MACROPORE POROSITY AND DIAMETER FROM THE CRITICAL CURRENT DENSITY

1. Statement

A square array of straight macropores with pitch a grows into an n-type silicon anode in hydrofluoric acid under backside illumination. Let j be the total current divided by the area of the array, and let j_PS be the critical current density, which marks the boundary between pore formation and electropolishing. If every pore tip works at j_PS, then

P = j/j_PS,   (1)

where P is the fraction of the array area occupied by pores. The pore width follows from the cell area a²:

square pores of side d:   d = a √(j/j_PS),   (2)

circular pores of diameter D:   D = 2a √(j/(π j_PS)).   (3)

The tips advance at the speed

v = κ j_PS,   κ = M/(nFρ),   (4)

where M is the molar mass of silicon, ρ its mass density, F the Faraday constant and n the dissolution valence, that is, the number of elementary charges passed through the external circuit per dissolved silicon atom. At fixed j_PS and n, a change of j changes the pore width and leaves the speed unchanged.

The sides of square pores are taken parallel to the rows of the array. Separate pores then require d < a or D < a. Equation (2) accordingly demands j < j_PS, and equation (3) demands j < (π/4) j_PS.

2. Conventions and premises

The z axis runs parallel to the pores and points from the electrolyte into the silicon. Anodic current is counted as positive. The depth L of a tip is that of its lowest point, measured from the level at which the tip first has its steady shape. The angle θ lies between the z axis and the surface normal that points into the silicon.

(A) Geometry. Each cell of area a² holds one pore, and all cells carry the same current. The pore has cross-sectional area A, with the cross-section taken normal to z.

(B) Confinement. All the current crosses the silicon–electrolyte interface at the tips. The walls carry no current and do not dissolve, and there is no dissolution without current.

(C) Charge per atom. The valence n has one value over the whole tip and does not depend on j.

(D) Steady shape. The tip surface moves along z without changing its shape. It can be written as z = s(x, y) + L(t), where s is a smooth function over the pore cross-section with its maximum, s = 0, at an interior point.

(E) Critical condition. At the lowest point of the tip the current density normal to the surface is j_PS. Its value is set by the electrolyte at the tip, the temperature and the crystal direction of growth, and not by j.

Premise (E) fixes the density at one point of the tip. The density elsewhere on the tip follows from premises (C) and (D), as shown next.

3. Proof

Step 1: local dissolution speed. Let j_n be the current density normal to a surface element dS. In a time dt the charge j_n dS dt passes through it. By Faraday's law and premise (C) this charge dissolves the amount j_n dS dt/(nF) of silicon, in moles. Multiplication by M/ρ gives the dissolved volume, and division by dS dt gives the speed at which the surface recedes along its normal:

u_n = j_n M/(nFρ) = κ j_n.   (5)

Step 2: density over a moving tip. Write s_x and s_y for the partial derivatives of s. The unit normal pointing into the silicon is

(−s_x, −s_y, 1)/√(1 + s_x² + s_y²),

so that

cos θ = 1/√(1 + s_x² + s_y²).   (6)

By premise (D) the surface moves with velocity v = dL/dt along z. The component of this velocity along the normal is

u_n = v cos θ.   (7)

Equating (5) and (7) gives

j_n = (v/κ) cos θ.   (8)

At the lowest point s has an interior maximum, hence s_x = s_y = 0 and cos θ = 1. Premise (E) sets j_n = j_PS there. Equation (8) becomes j_PS = v/κ, which is the speed (4). Putting this back into (8) gives the density on the rest of the tip:

j_n = j_PS cos θ.   (9)

Step 3: current of one pore. The area of a surface element above dx dy is

dS = √(1 + s_x² + s_y²) dx dy = dx dy/cos θ.   (10)

The current through the tip is therefore

I = ∫ j_n dS = j_PS ∫ cos θ dS = j_PS ∫ dx dy = j_PS A.   (11)

The function s has dropped out. Under the premises, the pore current depends on the cross-section of the pore and not on how blunt or pointed its tip is.

Step 4: current balance of one cell. By premise (A) a cell receives the current j a². By premise (B) all of it passes through the tip. Equation (11) then gives

j a² = j_PS A,   so   P = A/a² = j/j_PS.   (12)

This is the statement (1). For pores of constant cross-section, a slab of thickness H lying wholly between the starting level and the rims of the tips has the pore volume A H in a cell volume a² H. Its volume porosity is therefore also P.

Step 5: width. A square pore has A = d². Inserting this in (12) and taking the positive root gives (2). A circular pore has A = πD²/4, which gives D² = 4a² j/(π j_PS) and hence (3). This completes the proof.

4. A hemispherical tip

A circular pore of radius R with a hemispherical tip shows where the factor cos θ enters. A ring of the hemisphere between θ and θ + dθ has the area 2πR² sin θ dθ. With the density (9) the current is

I = j_PS ∫ cos θ · 2πR² sin θ dθ = πR² j_PS,   with θ from 0 to π/2.   (13)

This is j_PS times the cross-section, as (11) requires. At the rim θ = π/2 and j_n = 0, so the density joins the current-free wall without a jump.

If the normal density were j_PS over the whole hemisphere, the integral without cos θ would give 2πR² j_PS, which is twice the value in (13). Such a tip would also recede at the same normal speed everywhere, in conflict with (7), and would not keep its shape. The critical density in (1) therefore multiplies the projected area of the tip, not its curved area.

5. Why the speed does not contain j

The total rate of dissolution does depend on j. By Faraday's law the silicon volume removed per array area and time is κj. The same quantity follows from the geometry: pores that fill the fraction P and lengthen at speed v remove the volume Pv per area and time. Equations (1) and (4) give

P v = (j/j_PS) κ j_PS = κ j,   (14)

so the two counts agree. At fixed j_PS, raising the current raises the removal rate through the factor P alone. The added current is taken up by a larger pore cross-section.

The two results also use different data. The width needs the ratio j/j_PS and the pitch; n, M and ρ cancel from it. The speed needs n, M, ρ and j_PS, but neither the pitch nor the current.

6. Design relations and sensitivity

For square pores with sides parallel to the rows of the array, the wall thickness between nearest neighbours is

w = a − d = a [1 − √(j/j_PS)].   (15)

Solving for the current that leaves a chosen wall thickness gives

j = j_PS (1 − w/a)²,   0 < w < a.   (16)

The logarithm of (2) is ln d = ln a + ½ ln j − ½ ln j_PS. Its differential at fixed pitch is

δd/d = ½ (δj/j − δj_PS/j_PS).   (17)

To first order, a small relative error in the current produces half that relative error in the width. A relative error in j_PS has the same weight and the opposite sign. Since (17) contains the difference of the two, the width stays constant if j follows j_PS in proportion.

7. Critical density that changes with depth

Let the critical density at the tip depend on depth, j_PS = j_PS(L). A constant pore width is compatible with premise (D), because the tip can keep its shape while its speed changes. Steps 1 to 4 then hold at each instant and give

dL/dt = κ j_PS(L),   (18)

j(t) = (d/a)² j_PS(L(t)).   (19)

Equation (19) is the current programme that keeps the side d constant. The charge per array area needed to reach depth L follows from (18), which gives j_PS dt = dL/κ:

Q = ∫ j dt = (d/a)² ∫ j_PS dt = (d/a)² L/κ.   (20)

The law j_PS(L) has dropped out of the charge, although it determines the time.

As a model law take

j_PS(L) = j_0/(1 + L/λ),   (21)

where j_0 is the critical density at L = 0 and λ is a decay length. With v_0 = κ j_0, equation (18) separates into (1 + L/λ) dL = v_0 dt. Integration from L = 0 at t = 0 gives

t = (L/v_0) [1 + L/(2λ)].   (22)

Multiplying by 2v_0/λ and adding 1 completes the square:

(1 + L/λ)² = 1 + 2v_0 t/λ.   (23)

The positive root gives the depth as a function of time:

L(t) = λ [√(1 + 2v_0 t/λ) − 1].   (24)

Inserting (21) and (23) in (19) gives the current programme in explicit form:

j(t) = (d/a)² j_0/√(1 + 2v_0 t/λ).   (25)

If the current is instead held at its initial value, the pore widens with depth. Take as a further premise that this widening is so slow that (12) may be applied at each depth with the local j_PS. Then

d(L) = a √(j/j_PS(L)) = d(0) √(1 + L/λ).   (26)

This relation applies while d(L) < a.

8. Numerical illustration

Consider a model n-type silicon anode with a square array of pitch a = 4 µm under backside illumination. The illumination is set to give j = 10 mA/cm². The critical density at the start is assumed to be j_0 = 50 mA/cm², the dissolution valence is assumed to be n = 2.7, and the mass density is assumed to be ρ = 2.3 g/cm³. The atomic mass of silicon is 28.085 amu. Because of the assumed parameters, the results below are those of the model.

Width at the start. Equation (1) gives P = 0.200. For square pores, equation (2) gives the side d = 1.79 µm, and (15) leaves walls of thickness w = 2.21 µm. Circular pores carrying the same current would have the diameter D = 2.02 µm by (3), which is smaller than the pitch, as separate pores require.

Step 5 of the proof is illustrated by plotting the side d of square pores and the diameter D of circular pores against j, with the pitch held at 4 µm and the critical density at 50 mA/cm². Both widths grow as the square root of the current density, and at equal current the circular pore is the wider one. Its diameter reaches the pitch at j = 39.3 mA/cm², beyond which (3) no longer describes separate pores, whereas the side of the square pore reaches the pitch only at j = j_PS.

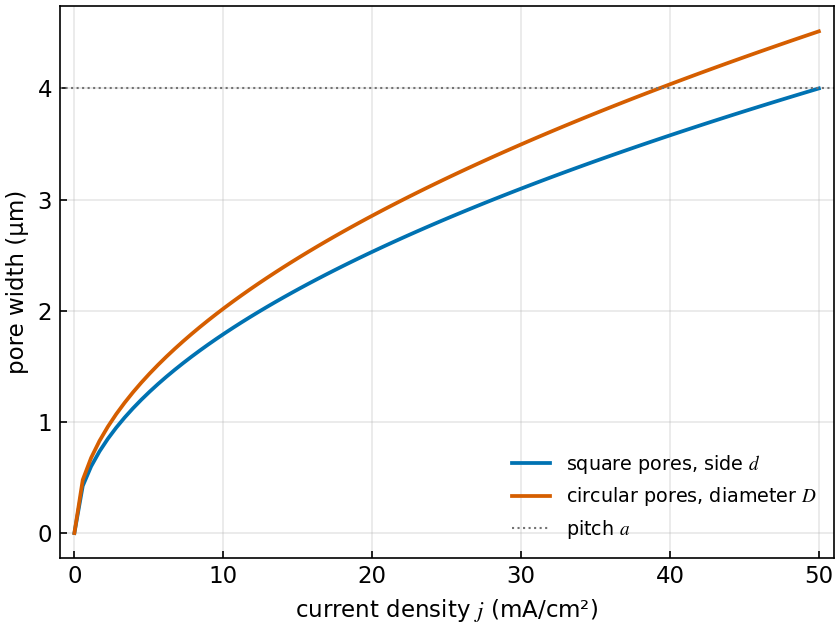

Speed at the start. Equation (4) gives v_0 = 23.4 nm/s. If the illumination is raised so that j = 20 mA/cm², the area fraction becomes 0.400 and the side of the square pores 2.53 µm. The speed remains 23.4 nm/s.

Growth to depth. Let the critical density follow (21) with an assumed decay length λ = 500 µm, and let square pores be etched to L = 200 µm, starting with j = 10 mA/cm². Equation (22) gives the etching time t = 1.02 × 10⁴ s. To keep the side at 1.79 µm, the current density must fall according to (25) and reach 7.14 mA/cm² at the end. The charge passed is Q = 85.3 C/cm² by (20).

If the current density were held at 10 mA/cm² instead, (26) would give a side of 2.12 µm at the same depth. The walls there would have thinned from 2.21 µm to 1.88 µm.